# Kink angle from the maximum hoop stress

**Result.** A crack loaded by $K_I\ge 0$ and $K_{II}$, not both zero, kinks by the angle $\theta$ that satisfies

$$K_I\sin\theta+K_{II}\,(3\cos\theta-1)=0,\qquad K_{II}\,\theta\le 0 .$$

In pure mode II the magnitude is $\arccos(1/3)$ = 70.5°.

## 1. Conventions and criterion

- Plane problem; homogeneous, isotropic, linear elastic body; no body force; static load.
- Crack tip at the origin, straight crack along $x<0$, crack faces at $\theta=\pm\pi$ free of traction.
- Polar coordinates $(r,\theta)$; $\theta$ runs counterclockwise from the line ahead of the crack. Tension is positive.
- Stress intensity factors are defined on the line ahead, $\theta=0$:

$$K_I=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{yy},\qquad K_{II}=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{xy}.$$

- **Criterion (premise).** The crack extends along the ray on which $\sigma_{\theta\theta}$, taken at a fixed small $r$, is largest and tensile.

Short forms: $c=\cos(\theta/2)$, $s=\sin(\theta/2)$, $t=\tan(\theta/2)$.

## 2. Route A: Airy function, then differentiate the hoop stress

**Step A1: separable solutions.** The Airy function $U$ obeys $\nabla^4U=0$ and gives

$$\sigma_{\theta\theta}=\frac{\partial^2U}{\partial r^2},\qquad \sigma_{r\theta}=-\frac{\partial}{\partial r}\!\left(\frac1r\frac{\partial U}{\partial\theta}\right).$$

Put $U=r^{\lambda+1}f(\theta)$. The functions $r^{\lambda+1}\cos(\lambda+1)\theta$ and $r^{\lambda-1}\cos(\lambda-1)\theta$ are harmonic, and $r^2$ times a harmonic function is biharmonic. The same holds for the sines. For $0<\lambda<1$ this gives four independent solutions of the fourth-order equation for $f$:

$$f=C_1\cos(\lambda+1)\theta+C_2\cos(\lambda-1)\theta+C_3\sin(\lambda+1)\theta+C_4\sin(\lambda-1)\theta .$$

The stresses are

$$\sigma_{\theta\theta}=\lambda(\lambda+1)r^{\lambda-1}f,\qquad \sigma_{r\theta}=-\lambda r^{\lambda-1}f'.$$

**Step A2: the exponent.** The energy density scales as $r^{2\lambda-2}$. Its integral over the area near the tip converges for $\lambda>0$. Singular stress needs $\lambda<1$. So $0<\lambda<1$.

Free faces require $f(\pm\pi)=f'(\pm\pi)=0$. The even and odd parts separate:

$$\begin{aligned}
\text{even:}\quad&(C_1+C_2)\cos\lambda\pi=0, &[(\lambda+1)C_1+(\lambda-1)C_2]\sin\lambda\pi&=0,\\
\text{odd:}\quad&(C_3+C_4)\sin\lambda\pi=0, &[(\lambda+1)C_3+(\lambda-1)C_4]\cos\lambda\pi&=0.
\end{aligned}$$

If neither $\sin\lambda\pi$ nor $\cos\lambda\pi$ vanishes, both brackets of each pair vanish, and all constants are zero. In $0<\lambda<1$ the sine does not vanish, so $\cos\lambda\pi=0$ and $\lambda=1/2$. Then $C_2=3C_1$ and $C_4=-C_3$:

$$f=C_1\left[\cos\tfrac{3\theta}2+3\cos\tfrac\theta2\right]+C_3\left[\sin\tfrac{3\theta}2+\sin\tfrac\theta2\right]=4C_1c^3+2C_3\sin\theta\,c .$$

**Step A3: the constants.** At $\theta=0$:

$$\sigma_{\theta\theta}=\frac{3C_1}{\sqrt r}=\frac{K_I}{\sqrt{2\pi r}},\qquad \sigma_{r\theta}=-\frac{C_3}{\sqrt r}=\frac{K_{II}}{\sqrt{2\pi r}} .$$

Hence $C_1=K_I/(3\sqrt{2\pi})$ and $C_3=-K_{II}/\sqrt{2\pi}$. The hoop stress is

$$\sigma_{\theta\theta}=\frac{g(\theta)}{\sqrt{2\pi r}},\qquad g=K_Ic^3-\tfrac32K_{II}\sin\theta\,c=K_Ic^3-3K_{II}\,s\,c^2 .$$

The factor $g$ does not contain $r$, so the ray of largest hoop stress is the same for every $r$ in this field.

**Step A4: differentiate.** With $c'=-s/2$ and $s'=c/2$,

$$g'=-\tfrac32K_Ic^2s-3K_{II}\left(\tfrac12c^3-s^2c\right)=-\tfrac32c\left[K_I\,sc+K_{II}(c^2-2s^2)\right].$$

Insert $sc=\tfrac12\sin\theta$ and $c^2-2s^2=\tfrac12(3\cos\theta-1)$:

$$g'=-\tfrac34\cos\tfrac\theta2\left[K_I\sin\theta+K_{II}(3\cos\theta-1)\right].$$

For $-\pi<\theta<\pi$ the prefactor does not vanish. The bracket must.

**Step A5: choose the root.** Let $K_{II}\neq0$. Write $\sin\theta=2t/(1+t^2)$ and $\cos\theta=(1-t^2)/(1+t^2)$. The bracket vanishes when

$$2K_{II}t^2-K_It-K_{II}=0 .$$

The product of the roots is $-1/2$, so they are real and have opposite signs. At a root $K_I=K_{II}(2t-1/t)$, and therefore

$$g=c^3(K_I-3K_{II}t)=-K_{II}c^3\,\frac{1+t^2}{t}=-\frac{K_{II}\,c}{t}.$$

This is positive for the root with $K_{II}t<0$ and negative for the other. At the faces $g=0$. The positive stationary value is thus the maximum over the whole interval:

$$\boxed{\tan\frac\theta2=-\frac{2K_{II}}{K_I+\sqrt{K_I^2+8K_{II}^2}}}$$

For $K_{II}=0$, $g=K_Ic^3$ peaks at $\theta=0$, which the formula also gives.

Step A5 chooses between the two stationary points of $g$, which is plotted here as $g/K_{II}$ against $\theta$ for $K_{II}>0$ and the fixed ratios $K_I/K_{II}=0$, 1 and 2. Each curve has a tensile maximum at negative $\theta$, the kink angle, and a compressive minimum at positive $\theta$. As the ratio grows, the maximum rises and moves towards the line ahead.

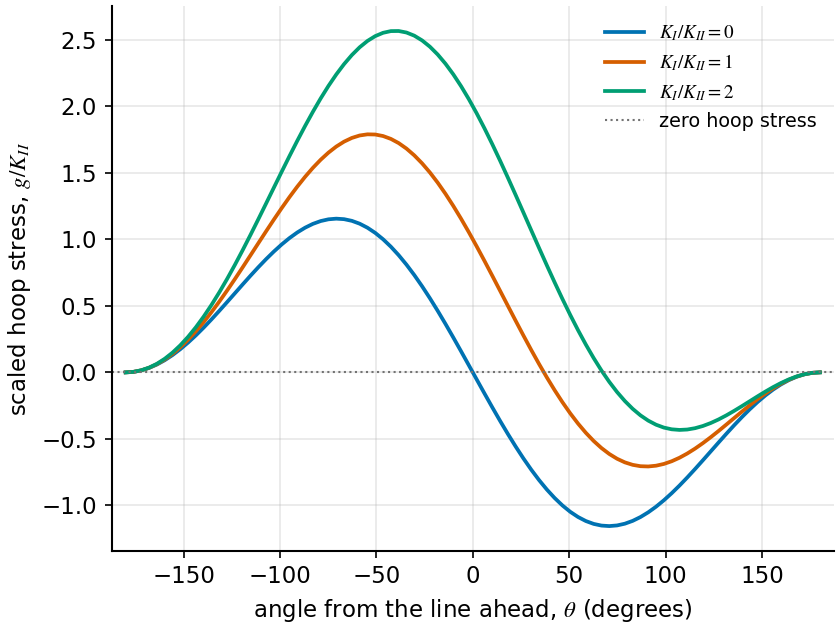

## 3. Route B: complex potentials, then zero shear on the ray

This route finds the shear stress on each ray. It neither uses the Airy solution of Route A nor differentiates a hoop stress formula.

**Step B1: maximum hoop stress means zero shear.** Force balance in the $\theta$ direction reads

$$\frac{\partial\sigma_{r\theta}}{\partial r}+\frac1r\frac{\partial\sigma_{\theta\theta}}{\partial\theta}+\frac{2\sigma_{r\theta}}r=0 .$$

For stresses proportional to $r^{-1/2}$, $r\,\partial\sigma_{r\theta}/\partial r=-\tfrac12\sigma_{r\theta}$. Hence

$$\frac{\partial\sigma_{\theta\theta}}{\partial\theta}=-\tfrac32\,\sigma_{r\theta}.$$

The hoop stress is stationary on a ray where the shear stress vanishes. It is a maximum where the shear changes from negative to positive as $\theta$ grows.

**Step B2: potentials.** With $z=x+iy$ and analytic functions $\Phi,\Psi$, the Kolosov–Muskhelishvili formulas are

$$\sigma_{xx}+\sigma_{yy}=2(\Phi+\bar\Phi),\qquad \sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}=2(\bar z\Phi'+\Psi).$$

Rotation to polar axes keeps the first combination and multiplies the second by $e^{2i\theta}$. Half their sum is

$$\sigma_{\theta\theta}+i\sigma_{r\theta}=\Phi+\bar\Phi+e^{2i\theta}(\bar z\Phi'+\Psi).$$

Take $\Phi=a z^{-1/2}$ and $\Psi=b z^{-1/2}$ with the branch cut on the crack.

**Step B3: free faces.** On the faces $\bar z=z$, $z\Phi'=-\Phi/2$ and $z^{-1/2}=\mp i\,r^{-1/2}$ for $\theta=\pm\pi$. The factor $e^{2i\theta}$ is 1. So

$$\sigma_{\theta\theta}+i\sigma_{r\theta}=\mp\frac{i}{\sqrt r}\left(\frac a2-\bar a+b\right)=0\quad\Rightarrow\quad b=\bar a-\frac a2 .$$

**Step B4: line ahead.** At $\theta=0$,

$$\sigma_{yy}+i\sigma_{xy}=\frac{1}{\sqrt r}\left(\frac a2+\bar a+b\right)=\frac{2\bar a}{\sqrt r}=\frac{K_I+iK_{II}}{\sqrt{2\pi r}} .$$

Hence $a=(K_I-iK_{II})/(2\sqrt{2\pi})$.

**Step B5: shear on a ray.** Put $z=re^{i\theta}$. Then $e^{2i\theta}\bar z\Phi'=-\tfrac12a\,r^{-1/2}e^{-i\theta/2}$, and

$$\sqrt r\,(\sigma_{\theta\theta}+i\sigma_{r\theta})=\tfrac a2e^{-i\theta/2}+\bar a\,e^{i\theta/2}+\left(\bar a-\tfrac a2\right)e^{3i\theta/2}.$$

The imaginary part is

$$\sqrt r\,\sigma_{r\theta}=\frac{1}{2\sqrt{2\pi}}\left\{\frac{K_I}2\left[\sin\tfrac\theta2+\sin\tfrac{3\theta}2\right]+\frac{K_{II}}2\left[\cos\tfrac\theta2+3\cos\tfrac{3\theta}2\right]\right\}.$$

Use $\sin\tfrac\theta2+\sin\tfrac{3\theta}2=2\sin\theta\cos\tfrac\theta2$ and $\cos\tfrac{3\theta}2=\cos\tfrac\theta2\,(2\cos\theta-1)$:

$$\sigma_{r\theta}=\frac{\cos(\theta/2)}{2\sqrt{2\pi r}}\;h(\theta),\qquad h=K_I\sin\theta+K_{II}(3\cos\theta-1).$$

Zero shear inside the body gives $h=0$, the stated condition.

**Step B6: choose the root from the sign of the shear.** Let $K_{II}>0$. Define $\rho=\sqrt{K_I^2+9K_{II}^2}$ and $\delta=\arctan[K_I/(3K_{II})]$. Then

$$h=\rho\cos(\theta-\delta)-K_{II}.$$

Since $\rho>K_{II}$, $h$ has two zeros per turn. Since $h(0)=2K_{II}>0$ and $h(\pm\pi)=-4K_{II}<0$, one zero lies on each side of $\theta=0$. At the negative zero the shear changes from negative to positive, which marks the maximum. At the positive zero it changes back, which marks the minimum. The hoop stress starts from zero at $\theta=-\pi$ and rises to the maximum, so the maximum is tensile. It returns to zero at $\theta=\pi$ after the minimum, so no larger value occurs. Thus

$$\boxed{\theta=\arctan\frac{K_I}{3K_{II}}-\arccos\frac{K_{II}}{\sqrt{K_I^2+9K_{II}^2}}\qquad(K_{II}>0)}$$

Reflection in the crack line reverses $K_{II}$ and $\theta$ together, which covers $K_{II}<0$. For $K_{II}=0$, $h=K_I\sin\theta$ changes from negative to positive at $\theta=0$.

Both boxed forms name the single maximum of the same hoop stress, so they are equal.

## 4. Two limits

- **Pure mode II**, $K_I=0$: $\cos\theta=1/3$ and $|t|=1/\sqrt2$. The kink is at −70.5° for $K_{II}>0$. The peak is $g=2|K_{II}|/\sqrt3$.
- **Little mode II**, $|K_{II}|/K_I\to0$: the square root tends to $K_I$, so $t\to-K_{II}/K_I$ and $\theta\to-2K_{II}/K_I$ in radians.

## 5. Fused silica beam in asymmetric four-point bending

The beam is a model: homogeneous, isotropic and linear elastic. No measured property of fused silica enters.

**Statics.** Let $X$ run to the right along the beam, with $X=0$ under the load line. A downward load $P$ is shared by upper pins at $X=-d_2$ and $X=+d_1$, with $d_2>d_1$. Lower pins stand at $X=-d_1$ and $X=+d_2$. Moment balance gives each inner pin the force $F_1=Pd_2/(d_1+d_2)$ and each outer pin $F_2=Pd_1/(d_1+d_2)$. Between the inner pins the shear force and the bending moment are

$$Q=F_1-F_2=P\,\frac{d_2-d_1}{d_1+d_2},\qquad M=F_1(X+d_1)-F_2(X+d_2)=QX ,$$

because $F_1d_1=F_2d_2$. Positive $M$ puts the lower edge in tension.

**Intensity factors.** A crack of length $\ell$ rises from the lower edge at $X=X_0$, $0\le X_0<d_1$. The beam has height $W$ and thickness $B$. The model takes

$$K_I=Y_I\,\frac{6QX_0}{BW^2}\sqrt{\pi\ell},\qquad K_{II}=Y_{II}\,\frac{Q}{BW}\sqrt{\pi\ell},$$

with assumed shape factors $Y_I$ = 1.5 and $Y_{II}$ = 1.4, the same for each $X_0$ used here.

**Sign.** The local $x$ axis points up and the local $y$ axis points left. The right part of the beam pushes the left part down with force $Q$. The left part has outward normal $-y$ and traction along $-x$, so $\sigma_{xy}>0$ and $K_{II}>0$. The kink angle is negative: the crack turns clockwise, towards larger $X$ and larger bending moment.

**Angle.** The ratio is

$$m=\frac{K_I}{K_{II}}=\frac{6Y_IX_0}{Y_{II}W},\qquad \tan\frac\theta2=-\frac{2}{m+\sqrt{m^2+8}} .$$

Load and thickness cancel. The denominator grows with $m$, so the magnitude of the kink falls as the crack is moved away from $X=0$.

Given: $P$ = 100 N, $B$ = 3 mm, $W$ = 4 mm, $\ell$ = 2 mm, $d_1$ = 10 mm, $d_2$ = 20 mm.

| $X_0$ (mm) | $K_I/K_{II}$ | $\theta$ (degrees) |
|---|---|---|
| 0 | 0 | -70.5 |
| 1 | 1.61 | -44.7 |
| 2 | 3.21 | -29.9 |
| 4 | 6.43 | -16.9 |

For $X_0$ = 1 mm:

- $Q$ = 33.3 N.
- $K_I$ = 0.495 MPa m$^{1/2}$ and $K_{II}$ = 0.308 MPa m$^{1/2}$.
- Peak on the kink ray: $g=-K_{II}\cos(\theta/2)/\tan(\theta/2)$ = 0.693 MPa m$^{1/2}$.
- Straight ahead $g=K_I$, which is smaller. The criterion therefore selects the kinked path.

These values belong to the model beam with its assumed shape factors.

## 6. What each route assumes

**Both routes**

- The maximum hoop stress criterion, applied to the field before the kink forms.
- Plane, static, isotropic linear elasticity without body force.
- A straight crack with traction-free faces.
- The $r^{-1/2}$ field alone at the radius where the criterion is applied.
- $K_I\ge0$, with $K_I$ and $K_{II}$ not both zero.

**Route A**

- The singular near-tip field is built from separable Airy functions.
- The strain energy near the tip is finite. With the free faces, this yields the exponent $-1/2$.
- The maximum is found from the derivative and the value of $\sigma_{\theta\theta}$.

**Route B**

- The exponent $-1/2$ is put in through the form of $\Phi$ and $\Psi$; finite energy is not invoked.
- Force balance turns the maximum of $\sigma_{\theta\theta}$ into zero $\sigma_{r\theta}$. The factor $-3/2$ in that step rests on the exponent.
- The maximum is identified from the change of sign of the shear stress.